# Logarithmic polarisation loss from a flat barrier distribution

## Model and conventions

A ferroelectric capacitor is written at time $t=0$ and then stored at constant absolute temperature $T$. Premises:

1. The capacitor consists of $N$ independent domains. Each has two states, $s=+1$ and $s=-1$, and contributes $sP_0/N$ to the polarisation normal to the electrodes.
2. Writing puts every domain in $s=+1$, so the polarisation starts at $P_0>0$.
3. During storage the two states have equal energy. A domain with barrier $W$ flips in either direction at the Arrhenius rate $\Gamma=\nu e^{-W/kT}$, where $k$ is Boltzmann's constant.
4. The attempt frequency $\nu$ is common to all domains. The barriers, $\nu$ and $P_0$ are independent of time and temperature.
5. The barriers are drawn independently from a flat density, equal to $1/\Delta$ for $0<W_1\le W\le W_2$ and zero elsewhere, with $\Delta=W_2-W_1>0$.

$P(t)$ is the polarisation averaged over the random flips and over the draw of barriers, and $p=P/P_0$. Barriers are energies per domain. A decade is a factor of 10 in time. Losses are fractions of $P_0$ unless stated otherwise.

## Problem 1. One domain

Find the mean state $m=\langle s\rangle$ of a domain with barrier $W$ as a function of time. Identify its relaxation time.

**Solution.** Let $q$ be the probability of $s=+1$. Flips out of this state lower $q$, and flips into it raise $q$:

$$\frac{dq}{dt}=-\Gamma q+\Gamma(1-q).$$

Since $m=q-(1-q)=2q-1$, this reads $dm/dt=-2\Gamma m$. With $m=1$ at $t=0$,

$$m(t,W)=e^{-t/\tau(W)},\qquad \tau(W)=t_0\,e^{W/kT},\qquad t_0\equiv\frac{1}{2\nu}.\tag{1}$$

The factor 2 in $t_0$ counts the two directions of flipping. At long times $q\to1/2$ and $m\to0$: the domain keeps its dipole, but either sign is equally likely. The capacitor therefore relaxes to zero net polarisation.

## Problem 2. Average over the barriers

Express $p(t)$ through the exponential integral

$$E_1(x)=\int_x^\infty\frac{e^{-u}}{u}\,du,\qquad x>0.$$

Check the initial value.

**Solution.** The domains contribute equally, so $p$ is the average of (1) over the flat density:

$$p(t)=\frac1\Delta\int_{W_1}^{W_2}\exp\!\left(-\frac{t}{t_0}e^{-W/kT}\right)dW.\tag{2}$$

Define the shortest and longest relaxation times and a dimensionless temperature:

$$\tau_1=t_0e^{W_1/kT},\qquad \tau_2=t_0e^{W_2/kT},\qquad \varepsilon=\frac{kT}{\Delta}.$$

They obey $\ln(\tau_2/\tau_1)=1/\varepsilon$.

Substitute $u=t/\tau(W)$, for which $dW=-kT\,du/u$. The lower edge $W_1$ maps to the larger value $u=t/\tau_1$, and the upper edge $W_2$ to the smaller value $u=t/\tau_2$. Exchanging the limits removes the minus sign:

$$p(t)=\varepsilon\int_{t/\tau_2}^{t/\tau_1}\frac{e^{-u}}{u}\,du=\varepsilon\left[E_1\!\left(\frac{t}{\tau_2}\right)-E_1\!\left(\frac{t}{\tau_1}\right)\right].\tag{3}$$

This closed form holds for every $t>0$ under premises 1–5.

Check: as $t\to0$, $e^{-u}\to1$ over the whole range of integration, and $p\to\varepsilon\ln(\tau_2/\tau_1)=1$.

## Problem 3. Slope, window and loss per decade

(a) Find the logarithmic loss rate $S=-dp/d\ln t$.

(b) For a tolerance $0<\delta\le1/e$, find a time window in which $S$ is constant to within the fraction $2\delta$.

(c) Find the loss over one decade inside that window, and the number of decades that the window spans.

**Solution.** (a) The definition of $E_1$ gives $dE_1(x)/d\ln x=-e^{-x}$. Applied to both terms of (3),

$$S(t)=\varepsilon\left(e^{-t/\tau_2}-e^{-t/\tau_1}\right).\tag{4}$$

Because $\tau_1<\tau_2$, it follows that $0<S<\varepsilon$. The polarisation falls monotonically, and its slope against $\ln t$ is smaller in magnitude than $\varepsilon$.

(b) Use $1-e^{-x}<x$ for $x>0$. The fractional shortfall of the slope is

$$1-\frac S\varepsilon=\left(1-e^{-t/\tau_2}\right)+e^{-t/\tau_1}<\frac{t}{\tau_2}+e^{-t/\tau_1}.$$

Require each term on the right to be at most $\delta$. This defines the **window**

$$t_-\le t\le t_+,\qquad t_-=\tau_1\ln\frac1\delta,\qquad t_+=\delta\,\tau_2.\tag{5}$$

Inside it, $(1-2\delta)\varepsilon<S<\varepsilon$. The lower limit says that the fastest domains have relaxed to $m\le\delta$. The upper limit says that the slowest domains still have $m>1-\delta$.

(c) Let both $t$ and $10t$ lie in the window. Integrate $S$ over an interval of length $\ln10$ in $\ln t$:

$$(1-2\delta)D<p(t)-p(10t)<D,$$

$$\boxed{D=\frac{kT\ln10}{W_2-W_1}}\tag{6}$$

with $\ln10=$ 2.303. The loss per decade $D$ is proportional to $T$ and inversely proportional to the spread of the barriers. It does not contain $t_0$, and a common shift of $W_1$ and $W_2$ leaves it unchanged.

The number of decades in the window is

$$n=\log_{10}\frac{t_+}{t_-}=\frac1D-\log_{10}\frac{\ln(1/\delta)}{\delta}.\tag{7}$$

A window of nonzero length exists if $n>0$, that is, if $\Delta>kT\ln[\delta^{-1}\ln(1/\delta)]$.

## Problem 4. The logarithmic law

Find the straight line in $\ln t$ that $p$ follows inside the window, including its intercept. Bound the remainder. Use the standard identity

$$E_1(x)=-\gamma-\ln x+\mathrm{Ein}(x),\qquad \mathrm{Ein}(x)=\int_0^x\frac{1-e^{-u}}{u}\,du,$$

where $\gamma=$ 0.5772 is Euler's constant.

**Solution.** Apply the identity to the first term of (3), whose argument is at most $\delta$ in the window:

$$p=\varepsilon\left[\ln\frac{\tau_2}{t}-\gamma\right]+r,\qquad r=\varepsilon\left[\mathrm{Ein}\!\left(\frac t{\tau_2}\right)-E_1\!\left(\frac t{\tau_1}\right)\right].$$

Insert $\ln(\tau_2/t)=W_2/kT-\ln(t/t_0)$ and $W_2=W_1+\Delta$. Then $p=p_{\log}+r$, with

$$\boxed{p_{\log}(t)=1-\frac{kT\left[\ln(t/t_0)+\gamma\right]-W_1}{W_2-W_1}}\tag{8}$$

Two bounds control the remainder.

- The integrand of $\mathrm{Ein}$ lies between 0 and 1, so $0<\mathrm{Ein}(x)<x$.
- In $E_1(x)$ the factor $1/u$ is at most $1/x$, so $0<E_1(x)<e^{-x}/x$.

The two terms of $r$ have opposite signs. Hence

$$-\varepsilon\,\frac{\tau_1}{t}\,e^{-t/\tau_1}<r<\varepsilon\,\frac{t}{\tau_2}.$$

In the window, $t/\tau_2\le\delta$ and $e^{-t/\tau_1}\le\delta$. Also $\tau_1/t\le1$, because $\delta\le1/e$. Therefore

$$\left|p-p_{\log}\right|<\varepsilon\delta\qquad\text{for }t_-\le t\le t_+.\tag{9}$$

Equations (6), (8) and (9) are the central result. Their range of validity is premises 1–5 together with the window (5). The line (8) drops by $D$ when $t$ is multiplied by 10, in agreement with Problem 3.

## Problem 5. The relaxation front

At fixed time, regard $m$ as a function of $W$.

(a) Show that it is a front of fixed shape, and find its width.

(b) Replace the front by a sharp step that preserves the area, and recover (8).

(c) Find the error made by placing the step at the barrier for which $\tau(W)=t$.

**Solution.** (a) Put $W_t=kT\ln(t/t_0)$, so that $\tau(W_t)=t$, and let $z=(W-W_t)/kT$. Equation (1) becomes

$$m=\exp\left(-e^{-z}\right).$$

This rises from 0 at low barriers to 1 at high barriers. Time enters through $W_t$, which shifts the curve without changing its shape. Inverting gives $z=-\ln(-\ln m)$. The rise from $m=1/10$ to $m=9/10$ takes an energy interval

$$kT\,\ln\frac{\ln10}{\ln(10/9)},$$

which is 3.08 times $kT$.

(b) A unit step at $z_0$ preserves the area if

$$\int_{-\infty}^{z_0}m\,dz=\int_{z_0}^{\infty}(1-m)\,dz.$$

Integrate both sides by parts, with $m'=dm/dz$. The boundary terms vanish, and the condition becomes $\int_{-\infty}^{\infty}(z-z_0)\,m'\,dz=0$. Since $m'$ integrates to 1, the substitution $u=e^{-z}$ gives

$$z_0=\int_{-\infty}^{\infty}z\,m'\,dz=-\int_0^\infty e^{-u}\ln u\,du=\gamma.$$

The last equality is Euler's integral for $\gamma$. The step therefore stands at

$$W_f(t)=kT\left[\ln\frac{t}{t_0}+\gamma\right]=kT\ln\frac{t}{t_*},\qquad t_*\equiv t_0e^{-\gamma}.\tag{10}$$

Count the domains below $W_f$ as relaxed and those above it as intact. For $W_1<W_f<W_2$ the intact fraction is

$$\frac{W_2-W_f}{\Delta}=p_{\log},$$

which is (8). The front advances by $kT\ln10$ per decade, and a flat density puts equal numbers of domains in equal energy intervals. Each decade thus removes the same fraction $D$.

(c) A step at $W_t$ gives

$$p_{\rm step}=1-\frac{kT\ln(t/t_0)-W_1}{W_2-W_1}=p_{\log}+\gamma\varepsilon.\tag{11}$$

This line has the same loss per decade as (8), but lies higher by $\gamma\varepsilon$. It reaches any chosen level later by the factor $e^\gamma=$ 1.78. Replacing $t_0$ by $t_*$ in (11) restores (8).

## Problem 6. Before and after the window

Find how $p$ behaves for $t\ll\tau_1$ and for $t\gg\tau_2$. Compare with the extrapolated line (8).

**Solution.** *Early times.* The integral of $\varepsilon/u$ between the limits of (3) equals 1. Subtracting (3) from it,

$$1-p=\varepsilon\int_{t/\tau_2}^{t/\tau_1}\frac{1-e^{-u}}{u}\,du.$$

The integrand lies between $1-u/2$ and 1, and $u\le t/\tau_1$. Thus

$$\left(1-\frac{t}{2\tau_1}\right)\lambda t<1-p<\lambda t,\qquad \lambda=\varepsilon\left(\frac1{\tau_1}-\frac1{\tau_2}\right).\tag{12}$$

For $t\ll\tau_1$ the loss is linear in time, with rate $\lambda$.

*Late times.* Drop the negative term of (3) and use the bound on $E_1$ from Problem 4:

$$0<p<\varepsilon\,\frac{\tau_2}{t}\,e^{-t/\tau_2}.$$

For $t\gg\tau_2$ the polarisation decays at least exponentially.

*Comparison.* The line (8) equals 1 at the onset time

$$t_{\rm on}=e^{-\gamma}\tau_1=t_*e^{W_1/kT},\tag{13}$$

and equals 0 at $e^{-\gamma}\tau_2$. Before the first of these times it exceeds 1, and after the second it is negative. The closed form (3) stays between 0 and 1. Both crossings lie outside the window, since $\delta\le1/e<e^{-\gamma}<1\le\ln(1/\delta)$.

## Problem 7. Retention time and temperature

(a) Define the retention time as the time at which $p$ falls to a criterion $p_c$. Find it from (8), and bound its error.

(b) Find the time $t$ at temperature $T$ that gives the same $p_{\log}$ as a time $t'$ at temperature $T'$.

**Solution.** (a) By Problem 5, $p_{\log}=p_c$ when the front reaches

$$W_c=W_2-p_c\Delta=W_1+(1-p_c)\Delta.$$

Solving (10) for the time,

$$t_c=t_*\exp\frac{W_c}{kT}.\tag{14}$$

This is an Arrhenius law with activation energy $W_c$. That energy depends on the criterion: demanding a larger retained fraction lowers it. For $p_c=1/2$ it is the mean barrier $(W_1+W_2)/2$.

For the error, suppose that both times $t_ce^{\pm\delta}$ lie in the window. There $p_{\log}=p_c\mp\varepsilon\delta$, so (9) gives

$$p(t_ce^{\delta})<p_c<p(t_ce^{-\delta}).$$

Since $p$ is monotonic, the crossing time of the closed form lies within a factor $e^{\delta}$ of $t_c$.

(b) Time and temperature enter (8) through the single combination $W_f=kT\ln(t/t_*)$. Isotherms plotted against $W_f$ therefore fall on one line within their windows. Equal $p_{\log}$ means equal $W_f$:

$$T\ln\frac{t}{t_*}=T'\ln\frac{t'}{t_*},\qquad t=t_*\left(\frac{t'}{t_*}\right)^{T'/T}.\tag{15}$$

Each time must lie in the window of its own temperature. For a bake at $T>T'$ the acceleration factor is

$$\frac{t'}{t}=\exp\left[\frac{W_f}{k}\left(\frac1{T'}-\frac1T\right)\right].$$

It grows as the front advances, so one fixed factor cannot map the whole of one isotherm onto the other.

## Problem 8. What a retention curve determines

(a) Which parameters follow from one isotherm, and which require two?

(b) How does the loss per decade change if the curve is normalised to a first reading at a time $t_r$ in the window?

(c) How does it change if the domains relax to a common mean state $\mu$ instead of zero, with the same $\tau(W)$?

**Solution.** (a) The slope of the line gives $\Delta=kT\ln10/D$. Its extrapolation to $p=1$ gives $t_{\rm on}$.

Now shift both edges by an energy $w$ and multiply $t_0$ by $e^{-w/kT}$. The times $\tau_1$ and $\tau_2$ are unchanged, and so is the whole curve (3). One isotherm therefore cannot separate $W_1$ from $t_0$.

With a second isotherm at $T'$, equation (13) gives

$$W_1=\frac{k\ln(t'_{\rm on}/t_{\rm on})}{1/T'-1/T},\qquad t_0=t_{\rm on}\,e^{\gamma-W_1/kT}.$$

The upper edge follows as $W_2=W_1+\Delta$.

(b) Divide (8) by its value at $t_r$:

$$\frac{p_{\log}(t)}{p_{\log}(t_r)}=1-\frac{kT\ln(t/t_r)}{W_2-W_f(t_r)}.$$

The law is still logarithmic, with loss per decade

$$D_r=\frac{D}{p_{\log}(t_r)}=\frac{kT\ln10}{W_2-W_f(t_r)}.\tag{16}$$

This slope measures the part of the barrier range that is still intact at the first reading.

(c) Replace premise 3 by a rate $(1-\mu)/2\tau$ out of $s=+1$ and a rate $(1+\mu)/2\tau$ out of $s=-1$, with $-1\le\mu<1$. The balance of Problem 1 becomes $dm/dt=(\mu-m)/\tau$, so

$$m=\mu+(1-\mu)e^{-t/\tau}.$$

Averaging gives $P/P_0=\mu+(1-\mu)p$, with $p$ from (3). The loss per decade is $(1-\mu)D$. Complete reversal, $\mu=-1$, doubles it. Reading $\Delta$ from (6) thus rests on the premise of zero final polarisation, to which the remaining problems return.

## Problem 9. A finite number of domains

A single capacitor has the normalised polarisation $\bar s=N^{-1}\sum_i s_i$. Find its variance. Separate the part due to random flips from the part due to the draw of barriers.

**Solution.** Over flips and draws together, the $s_i$ are independent, with mean $p$ and $s_i^2=1$. Each has variance $1-p^2$, so

$$\sigma^2=\frac{1-p(t)^2}{N}.\tag{17}$$

For a fixed set of barriers, the flips give $\bar s$ the variance $N^{-2}\sum_i(1-m_i^2)$, where $m_i=m(t,W_i)$. By (1), $m(t,W)^2=m(2t,W)$, so the barrier average of $m^2$ is $p(2t)$. Averaged over draws, the flip part is

$$\sigma_{\rm flip}^2=\frac{1-p(2t)}{N}.$$

The mean $N^{-1}\sum_i m_i$ of one capacitor differs from draw to draw, with variance

$$\sigma_{\rm draw}^2=\frac{p(2t)-p(t)^2}{N}.$$

The two parts add up to (17), as the law of total variance requires. The scatter $\sigma$ is smaller than one decade's loss if $N>(1-p^2)/D^2$.

## Problem 10. A BiFeO₃ nanocapacitor at 150 °C

Model a BiFeO₃ nanocapacitor by premises 1–5, with these assumed parameters:

- time constant $t_0=$ 1 × 10⁻¹³ s;
- barrier edges $W_1=$ 1.0 eV and $W_2=$ 2.5 eV;
- written polarisation $P_0=$ 0.5 C/m²;
- number of domains $N=$ 100.

All results below belong to this model and are not material data for BiFeO₃. A year is taken as 365.25 days, and 0 °C is 273.15 K. The storage temperature is 150 °C, and the tolerance is $\delta=$ 0.01.

(a) Find the window and the loss per decade.

(b) Compare the closed form with the two straight lines, up to 10 years.

(c) Find the retention time for $p_c=$ 0.5, and the highest temperature at which it reaches 10 years.

(d) Find the bake time at 150 °C equivalent to 10 years at 85 °C.

(e) Find the scatter among capacitors after 10 years at 150 °C.

**Solution.** (a) Here $T=$ 423.15 K, $kT=$ 36.46 meV and $\Delta=$ 1.5 eV. Hence $\varepsilon=$ 0.0243.

The extreme relaxation times are $\tau_1=$ 0.0813 s and $\tau_2=$ 5.96 × 10¹⁶ s. By (5) the window runs from 0.374 s to 5.96 × 10¹⁴ s, which is 15.2 decades by (7). Inside it, (9) bounds the error of the logarithmic law by 2.4 × 10⁻⁴ in $p$.

Equation (6) gives a loss of **5.60 % of the written polarisation per decade**, or 0.0280 C/m² per decade. Normalised to a first reading at 1 s, the same curve shows 6.05 % per decade, by (16).

(b) Evaluate (3), (8) and (11). The last row is 10 years.

| $t$ (s) | $p$, closed form | $p_{\log}$ | $p_{\rm step}$ |
|---|---|---|---|
| 0.01 | 0.9971 | 1.0369 | 1.0509 |
| 1 | 0.9250 | 0.9250 | 0.9390 |
| 1000 | 0.7570 | 0.7570 | 0.7711 |
| 10000 | 0.7011 | 0.7011 | 0.7151 |
| 3.16 × 10⁸ | 0.4492 | 0.4492 | 0.4633 |

The first row lies before the window. There both lines exceed 1, and the loss obeys (12). The other rows lie inside the window. The third and fourth are one decade apart, and their values of $p$ differ by $D$. The last column carries the offset $\gamma\varepsilon=$ 0.0140.

The comparison of the closed form (3) with the line (8) is extended in the figure to the whole decay at 150 °C, for barriers from 1.0 to 2.5 eV. Between $t_-$ and $t_+$, a window that contains 10 years, the two agree to within $\varepsilon\delta$ and fall by 5.60 % of $P_0$ per decade. Outside the window the closed form levels off at 1 and at 0, while the line runs on past both values.

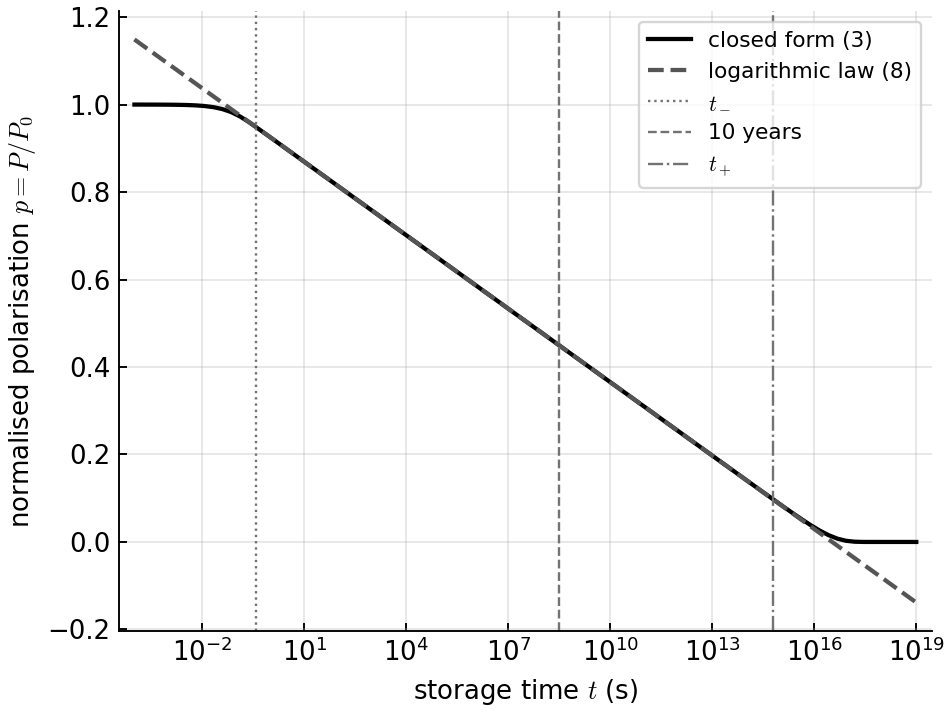

After 10 years the front stands at $W_f=$ 1.83 eV, and the mean polarisation is 0.225 C/m².

(c) The criterion corresponds to $W_c=$ 1.75 eV. Equation (14) gives $t_c=$ 3.91 × 10⁷ s, or **1.24 years**, inside the window. The uncorrected step (11) would give 2.21 years.

The model falls short of the target time $t_L$ of 10 years. Setting $t_c=t_L$ in (14) and solving for the temperature,

$$T_{\max}=\frac{W_c}{k\ln(t_L/t_*)}.$$

This is 405.5 K, or 132 °C. The time $t_L$ lies in the window at that temperature too.

(d) At 85 °C the loss per decade is 4.74 %. The window runs from 54.3 s to 1.51 × 10²⁰ s and contains $t_L$, at which $p=$ 0.636. By (15), a bake of **40.0 hours** at 150 °C, also inside its window, moves the front to the same barrier. The acceleration factor is 2190.

(e) With $p=$ 0.449, equation (17) gives $\sigma=$ 0.0893. Its parts are $\sigma_{\rm flip}=$ 0.0753 and $\sigma_{\rm draw}=$ 0.0480, added in quadrature. The scatter exceeds one decade's loss, and would equal it for about 250 domains. After 10 years at 150 °C the mean polarisation of the model capacitor lies below the criterion by 0.051 of $P_0$, which is less than one standard deviation.